# The sin²ψ law: biaxial film stress from lattice spacings

A stress in the plane of a film changes the spacing of its lattice planes by an amount that depends on the tilt $\psi$ of the planes. For an elastically isotropic film the spacing is a linear function of $\sin^2\psi$, and the slope of the line gives the stress. We derive this law twice, first from the reciprocal lattice and the strain tensor, then from the balance of forces on a small cube. We then compare what the two routes assume and apply the law to a model metal film on a silicon wafer.

## Geometry and premises

The axes $x_1$ and $x_2$ lie in the film plane, and $x_3$ is the outward surface normal, with unit vector $\mathbf e_3$. The stress component $\sigma_{ij}$ is the force per area along $x_i$ on a face whose outward normal is along $x_j$. Tension is positive, and the balance of moments makes $\sigma_{ij}=\sigma_{ji}$.

A diffraction measurement selects the planes of a family $hkl$ whose normal is parallel to the scattering vector. We write that normal as

$$\mathbf n=(\sin\psi\cos\phi,\ \sin\psi\sin\phi,\ \cos\psi).$$

The tilt $\psi$ is measured from the surface normal and the azimuth $\phi$ from $x_1$. Planes at $\psi=0$ are parallel to the wafer. With refraction left out, Bragg's law gives their spacing $d$ from the wavelength $\lambda$ and the scattering angle $2\theta$:

$$2d\sin\theta=\lambda. \tag{1}$$

Four premises define the problem.

1. **Small, uniform deformation.** The irradiated volume carries a uniform stress, and the lattice follows the resulting deformation. We work to first order in that deformation.
2. **Linear, isotropic elasticity.** Every diffracting grain is elastically isotropic, with the same Young's modulus $E$ and Poisson's ratio $\nu$. We take $0<\nu<1/2$.
3. **Plane stress.** The components $\sigma_{13}$, $\sigma_{23}$ and $\sigma_{33}$ are zero.
4. **One reference spacing.** All grains have the same stress-free spacing $d_0$ for the chosen family, and some grains are oriented to diffract at each direction $\mathbf n$ used.

For a flat blanket film, premise 3 follows from equilibrium. Without body forces,

$$\frac{\partial\sigma_{i1}}{\partial x_1}+\frac{\partial\sigma_{i2}}{\partial x_2}+\frac{\partial\sigma_{i3}}{\partial x_3}=0 .$$

If nothing varies along the wafer, the first two terms vanish and $\sigma_{i3}$ is independent of depth. It is zero at the unloaded top surface, so it is zero throughout the film.

Two combinations of the remaining components will recur:

$$\sigma_\phi=\sigma_{11}\cos^2\phi+\sigma_{12}\sin2\phi+\sigma_{22}\sin^2\phi,\qquad S=\sigma_{11}+\sigma_{22}. \tag{2}$$

The law to be derived is

$$\boxed{\ \frac{d-d_0}{d_0}=\frac{1+\nu}{E}\,\sigma_\phi\sin^2\psi-\frac{\nu}{E}\,(\sigma_{11}+\sigma_{22})\ } \tag{3}$$

## First derivation: reciprocal lattice and strain tensor

This route finds how a deformation changes a reciprocal lattice vector, expresses the deformation through the stress, and projects the result on the measuring direction.

### Step 1: the reciprocal vector of the deformed lattice

In the stress-free crystal, the planes of the family consist of the points $\mathbf r_0$ at which $\mathbf g_0\cdot\mathbf r_0$ is an integer. Here $\mathbf g_0$ is the reciprocal lattice vector, in the convention $|\mathbf g_0|=1/d_0$.

A uniform deformation moves each point to $\mathbf r=F\mathbf r_0$, where $F=I+H$, $I$ is the unit matrix and $H$ is the displacement gradient. A point stays on its own plane, so its integer does not change. The new reciprocal vector $\mathbf g$ must therefore satisfy

$$\mathbf g\cdot F\mathbf r_0=\mathbf g_0\cdot\mathbf r_0$$

for every $\mathbf r_0$, which means $F^{\mathsf T}\mathbf g=\mathbf g_0$. The diffractometer selects $\mathbf g=\mathbf n/d$. Taking the length of both sides gives

$$\frac{d}{d_0}=\left|F^{\mathsf T}\mathbf n\right|=\left|\mathbf n+H^{\mathsf T}\mathbf n\right| .$$

### Step 2: reduction to first order

Define the strain tensor as the symmetric part of the displacement gradient, $\varepsilon=(H+H^{\mathsf T})/2$. Its off-diagonal components are half the engineering shear strains. The antisymmetric part of $H$, a small rotation, contributes nothing to $\mathbf n\cdot H^{\mathsf T}\mathbf n$. The component of $H^{\mathsf T}\mathbf n$ along $\mathbf n$ is thus

$$\varepsilon_n=\sum_{i,j}n_i\,\varepsilon_{ij}\,n_j .$$

Let $b$ be the length of the part of $H^{\mathsf T}\mathbf n$ perpendicular to $\mathbf n$. By Pythagoras' theorem, $d/d_0=\sqrt{(1+\varepsilon_n)^2+b^2}$. Since $1\le\sqrt{1+y}\le1+y/2$ for $y\ge0$,

$$0\le\frac{d-d_0}{d_0}-\varepsilon_n\le\frac{b^2}{2(1+\varepsilon_n)} . \tag{4}$$

The bound is of second order in $H$. To first order, the relative change of spacing equals $\varepsilon_n$, the normal strain along the scattering vector. Inserting the components of $\mathbf n$,

$$\begin{aligned}\frac{d-d_0}{d_0}={}&\left(\varepsilon_{11}\cos^2\phi+\varepsilon_{12}\sin2\phi+\varepsilon_{22}\sin^2\phi\right)\sin^2\psi\\&+\varepsilon_{33}\cos^2\psi+\left(\varepsilon_{13}\cos\phi+\varepsilon_{23}\sin\phi\right)\sin2\psi .\end{aligned} \tag{5}$$

No elastic property has been used so far.

### Step 3: strain from stress

Hooke's law for an isotropic solid is

$$\varepsilon_{ij}=\frac{1+\nu}{E}\,\sigma_{ij}-\frac{\nu}{E}\,(\sigma_{11}+\sigma_{22}+\sigma_{33})\,\delta_{ij}, \tag{6}$$

where $\delta_{ij}$ is 1 for $i=j$ and 0 otherwise. Under plane stress it gives

$$\varepsilon_{11}=\frac{1+\nu}{E}\sigma_{11}-\frac{\nu S}{E},\qquad \varepsilon_{22}=\frac{1+\nu}{E}\sigma_{22}-\frac{\nu S}{E},$$

$$\varepsilon_{12}=\frac{1+\nu}{E}\sigma_{12},\qquad \varepsilon_{33}=-\frac{\nu S}{E},\qquad \varepsilon_{13}=\varepsilon_{23}=0 .$$

The film is strained along its normal although it carries no stress in that direction. In-plane tension makes it thinner, and in-plane compression makes it thicker.

### Step 4: projection

The last term of (5) vanishes. In the first bracket, the terms proportional to $1+\nu$ assemble into $\sigma_\phi$ as defined in (2), and the terms in $S$ add up through $\cos^2\phi+\sin^2\phi=1$. Hence

$$\frac{d-d_0}{d_0}=\left(\frac{1+\nu}{E}\sigma_\phi-\frac{\nu S}{E}\right)\sin^2\psi-\frac{\nu S}{E}\cos^2\psi .$$

The two terms in $S$ combine to $-\nu S/E$, independent of the tilt. This is equation (3).

## Second derivation: forces on a cube aligned with the planes

This route stays in real space and uses neither the reciprocal lattice nor the strain tensor. We imagine a small cube inside a diffracting grain, with two faces lying in lattice planes, and ask how the load on the cube changes the distance between those faces.

Introduce two perpendicular unit vectors in the film plane,

$$\mathbf e=(\cos\phi,\ \sin\phi,\ 0),\qquad \mathbf t=(-\sin\phi,\ \cos\phi,\ 0).$$

The edges of the cube run along $\mathbf t$ and along

$$\mathbf n=\sin\psi\,\mathbf e+\cos\psi\,\mathbf e_3,\qquad \mathbf m=\cos\psi\,\mathbf e-\sin\psi\,\mathbf e_3 .$$

### Step 1: forces on vertical cuts

Take a triangular prism with its axis along $x_3$. One side face has area $A$ and outward normal $\mathbf e$. The other two face the negative $x_1$ and $x_2$ directions and have areas $A\cos\phi$ and $A\sin\phi$. For angles outside the first quadrant, these areas are counted with their signs.

The top and bottom of the prism carry no force, by premise 3. The force $\mathbf f$ on the face with normal $\mathbf e$ must then balance the forces on the other two sides:

$$\frac{\mathbf f}{A}=\cos\phi\,(\sigma_{11},\ \sigma_{12},\ 0)+\sin\phi\,(\sigma_{12},\ \sigma_{22},\ 0).$$

The component of this vector along $\mathbf e$ is $\sigma_{11}\cos^2\phi+2\sigma_{12}\sin\phi\cos\phi+\sigma_{22}\sin^2\phi$. This is $\sigma_\phi$, which is therefore the normal stress along the azimuth $\phi$. The rest of the force points along $\mathbf t$, so we can write $\mathbf f/A=\sigma_\phi\mathbf e+\tau\,\mathbf t$, with a shear stress $\tau$.

Replacing $\phi$ by $\phi+\pi/2$ turns $\mathbf e$ into $\mathbf t$ and gives the normal stress on the cube faces perpendicular to $\mathbf t$:

$$\sigma_t=\sigma_{11}\sin^2\phi-\sigma_{12}\sin2\phi+\sigma_{22}\cos^2\phi=S-\sigma_\phi . \tag{7}$$

### Step 2: forces on tilted cuts

Now take a wedge with its axis along $\mathbf t$. Its sloping face has area $A$ and outward normal $\mathbf n$. Its vertical face has area $A\sin\psi$ and outward normal $-\mathbf e$. Its horizontal face carries no force, and the forces on its two ends cancel because the stress is uniform.

The sloping face must balance the vertical one, so it carries the force $A\sin\psi\,(\sigma_\phi\mathbf e+\tau\,\mathbf t)$. We take the component along $\mathbf n$, using $\mathbf e\cdot\mathbf n=\sin\psi$ and $\mathbf t\cdot\mathbf n=0$, and divide by $A$. Replacing $\psi$ by $\psi+\pi/2$ then turns $\mathbf n$ into $\mathbf m$. The two normal stresses are

$$\sigma_n=\sigma_\phi\sin^2\psi,\qquad \sigma_m=\sigma_\phi\cos^2\psi . \tag{8}$$

This explains the square in the law. One factor of $\sin\psi$ comes from the projected area, and the other from resolving the force along the plane normal.

### Step 3: the shear loads drop out

The cube carries three normal stresses and three shear loads. Because the response is linear, we may find the effect of each separately and add the results.

Consider the shear load that involves the directions $\mathbf n$ and $\mathbf m$. A mirror reflection that reverses $\mathbf m$ reverses this load. It leaves the elastic response of an isotropic material unchanged, and it preserves the perpendicular distance between the two faces normal to $\mathbf n$. A shear load and its opposite therefore change that distance by the same amount.

Linearity requires them to change it by opposite amounts, so the change is zero. The same argument, with a mirror that reverses $\mathbf t$, removes the other two shear loads.

### Step 4: three tensile tests added together

By the definitions of $E$ and $\nu$, a uniaxial stress $\sigma$ lengthens a bar by the fraction $\sigma/E$ and narrows it by the fraction $\nu\sigma/E$. Let $L$ be the distance between the faces normal to $\mathbf n$. The stress $\sigma_n$ acts along this distance, while $\sigma_m$ and $\sigma_t$ act across it:

$$\frac{\Delta L}{L}=\frac{\sigma_n-\nu(\sigma_m+\sigma_t)}{E}. \tag{9}$$

Elastic loading does not change the number of lattice planes between the faces, so $\Delta L/L=(d-d_0)/d_0$. Inserting (7) and (8),

$$\frac{d-d_0}{d_0}=\frac{\sigma_\phi\sin^2\psi-\nu\left(\sigma_\phi\cos^2\psi+S-\sigma_\phi\right)}{E}.$$

With $\cos^2\psi-1=-\sin^2\psi$, the numerator becomes $(1+\nu)\sigma_\phi\sin^2\psi-\nu S$. This is again equation (3).

## What each route assumes

Both routes rest on the four premises, but they use them at different points.

| Premise | Reciprocal lattice route | Force balance route |
|---|---|---|
| Small, uniform deformation | One matrix $F$ describes a grain, and the remainder in (4) is dropped | Forces are balanced on the undeformed shape, and their effects are added |
| Linear isotropy | Enters through the tensor law (6) | Enters through the mirror argument and the use of one $E$ and one $\nu$ for all cube edges |
| Plane stress | Removes three stress components from (6) | Leaves the horizontal faces of prism and wedge unloaded |
| One reference spacing | The length of $\mathbf g_0$ is the same in all grains | The stress-free thickness per plane is the same in all cubes |

Since the premises are shared, the agreement of the routes checks the reasoning but does not show that a given film meets them. Each route also has a part that holds without isotropy: equation (5) is pure geometry, and equations (7) and (8) are pure statics.

**The role of plane stress.** If we keep all six stress components in (6), equation (5) gives

$$\begin{aligned}\frac{d-d_0}{d_0}={}&\frac{1+\nu}{E}\left[(\sigma_\phi-\sigma_{33})\sin^2\psi+\sigma_{33}+(\sigma_{13}\cos\phi+\sigma_{23}\sin\phi)\sin2\psi\right]\\&-\frac{\nu}{E}(S+\sigma_{33}).\end{aligned}$$

The shear term is odd in $\psi$, so comparing the tilts $+\psi$ and $-\psi$ tests for it. A normal stress $\sigma_{33}$ leaves the plot straight and makes its slope proportional to $\sigma_\phi-\sigma_{33}$. A straight line therefore does not prove premise 3.

**The role of isotropy.** In the axes of a cubic crystal with stiffness constants $C_{11}$, $C_{12}$ and $C_{44}$, Hooke's law gives

$$\varepsilon_{11}-\varepsilon_{22}=\frac{\sigma_{11}-\sigma_{22}}{C_{11}-C_{12}},\qquad \varepsilon_{12}=\frac{\sigma_{12}}{2C_{44}}.$$

Equation (6) has the same factor $(1+\nu)/E$ in both relations. Premise 2 thus requires $2C_{44}/(C_{11}-C_{12})=1$. For silicon, the compiled values (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa, and the ratio is 1.56. The silicon substrate does not meet premise 2. This places no restriction on the film, because the elastic constants of the substrate enter neither derivation.

## Reading the line

### The slope gives the stress

Write $u=\sin^2\psi$. At a fixed azimuth, (3) is the straight line

$$d=d_\perp+Mu,\qquad d_\perp=d_0\left(1-\frac{\nu S}{E}\right),\qquad M=d_0\,\frac{1+\nu}{E}\,\sigma_\phi ,$$

where $d_\perp$ is the spacing of planes parallel to the wafer. The stress follows from the slope:

$$\sigma_\phi=\frac{E}{1+\nu}\,\frac{M}{d_0}. \tag{10}$$

A rising line means tension and a falling line means compression. By (2), the azimuths $0$ and $\pi/2$ give $\sigma_{11}$ and $\sigma_{22}$. A third line at $\pi/4$ gives $\sigma_{12}=\sigma_{\pi/4}-S/2$, which completes the stress state.

### An error in the reference spacing

Suppose that the analysis uses $d_0(1+\delta)$ in place of the true $d_0$. Equation (10) then returns $\sigma_\phi/(1+\delta)$. To first order, the relative error of the stress has the same magnitude as that of the spacing.

Compare this with a single measurement at $\psi=0$ on an equibiaxial film, for which $\sigma_{11}=\sigma_{22}=\sigma$ and $\sigma_{12}=0$. Equation (3) gives $\sigma=-(E/2\nu)(d_\perp-d_0)/d_0$. With the wrong reference spacing, the two estimates are

$$\sigma_{\text{slope}}=\frac{\sigma}{1+\delta},\qquad \sigma_{\text{single}}=\frac{\sigma+E\delta/(2\nu)}{1+\delta}. \tag{11}$$

The single measurement acquires an offset set by the elastic modulus, and that offset remains even in a stress-free film. The slope avoids it because it compares spacings in the same film with one another.

### The strain-free tilt

In an equibiaxial film, $\sigma_\phi=\sigma$ at every azimuth and $S=2\sigma$. The law becomes

$$\frac{d-d_0}{d_0}=\frac{\sigma}{E}\left[(1+\nu)\sin^2\psi-2\nu\right].$$

Whatever the value of $\sigma$, the bracket vanishes at the tilt $\psi^*$ given by

$$\boxed{\ \sin^2\psi^*=\frac{2\nu}{1+\nu}\ } \tag{12}$$

For $0<\nu<1/2$ the right side lies between 0 and 2/3, so this tilt exists. In the language of (9), the direct effect of $\sigma_n$ there cancels the Poisson effect of $\sigma_m$ and $\sigma_t$. The stressed film thus supplies its own reference spacing, without any knowledge of $E$:

$$d_0=d_\perp+\frac{2\nu}{1+\nu}\,M . \tag{13}$$

If the stress is not equibiaxial, average the lines measured at $\phi$ and $\phi+\pi/2$. By (7), their two normal stresses add up to $S$. The averaged line is that of an equibiaxial film with $\sigma=S/2$, and (12) and (13) apply to it.

## Worked example: a sputtered metal film on silicon

A model film stands in for a sputtered tungsten layer on a silicon wafer. We assume a body-centred cubic lattice, an equibiaxial stress, and isotropic grains with $E$ = 400 GPa and $\nu$ = 0.28. The results belong to this model and are not data for tungsten.

The table lists made-up peak positions of the 321 reflection at a wavelength of 1.54 Å. The spacings follow from (1). The last column uses the value of $d_0$ found below.

| $\psi$ (degrees) | $u=\sin^2\psi$ | $2\theta$ (degrees) | $d$ (Å) | $(d-d_0)/d_0$ (%) |
|---|---|---|---|---|
| 0 | 0 | 130.96 | 0.84632 | 0.210 |
| 20 | 0.117 | 131.10 | 0.84585 | 0.154 |
| 30 | 0.250 | 131.26 | 0.84532 | 0.091 |
| 40 | 0.413 | 131.46 | 0.84465 | 0.012 |
| 50 | 0.587 | 131.67 | 0.84396 | -0.070 |
| 60 | 0.750 | 131.88 | 0.84326 | -0.152 |

**Fit the line.** With bars denoting averages over the six readings, least squares gives

$$M=\frac{\overline{ud}-\bar u\,\bar d}{\overline{u^2}-\bar u^2},\qquad d_\perp=\bar d-M\bar u .$$

The slope is −0.00407 Å and the intercept is 0.84633 Å. The slope is negative, so the film is in compression.

**Find the reference spacing.** Equation (12) gives $\sin^2\psi^*$ = 0.4375, a tilt of 41.4°. This lies between the fourth and fifth readings, where the strain changes sign. Equation (13) gives $d_0$ = 0.84455 Å. For a cubic lattice the cell edge is $d_0\sqrt{h^2+k^2+l^2}$, here 3.1600 Å.

**Find the stress.** Equation (10) gives $\sigma$ = −1.51 GPa. The in-plane strain is $\varepsilon_\parallel=(1-\nu)\sigma/E$ = −0.271 %, and the strain along the surface normal is $\varepsilon_\perp=-2\nu\sigma/E$ = 0.211 %.

The relative change of spacing $(d-d_0)/d_0$ is plotted against $\sin^2\psi$ for the six made-up readings, together with the law (3) for the fitted stress $\sigma$ = −1.51 GPa and for half that stress, both with $E$ = 400 GPa and $\nu$ = 0.28. The readings follow the steeper of the two falling lines. Halving the stress halves the slope, but both lines pass through zero strain at the same point, $\sin^2\psi^*$ = 0.4375.

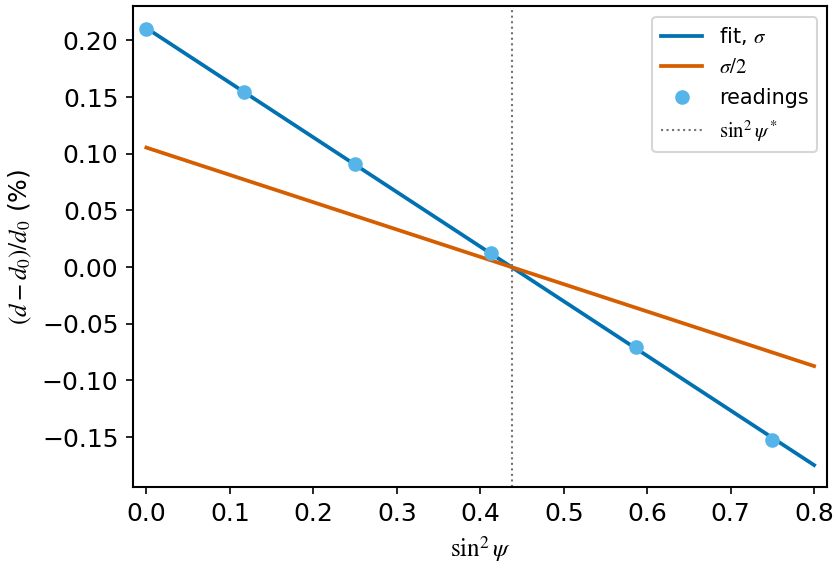

**Test the sensitivity.** Assume that the reference spacing is taken too large by 0.1 %. By (11), the slope estimate shifts by 1.5 MPa. The estimate from the single measurement at $\psi=0$ shifts by 720 MPa, which is 480 times as much.

**Bound the dropped geometric term.** Without lattice rotation, $H$ is diagonal with entries $\varepsilon_\parallel$, $\varepsilon_\parallel$ and $\varepsilon_\perp$. Then $b=|(\varepsilon_\parallel-\varepsilon_\perp)\sin\psi\cos\psi|$, which is largest at $\psi=\pi/4$. In a compressed film $\varepsilon_n\ge\varepsilon_\parallel$, so the remainder in (4) is at most

$$\frac{(\varepsilon_\parallel-\varepsilon_\perp)^2}{8(1+\varepsilon_\parallel)} .$$

For the model film this bound is 2.9 × 10⁻⁶, less than a thousandth of the strain range of 0.36 % covered by the six readings.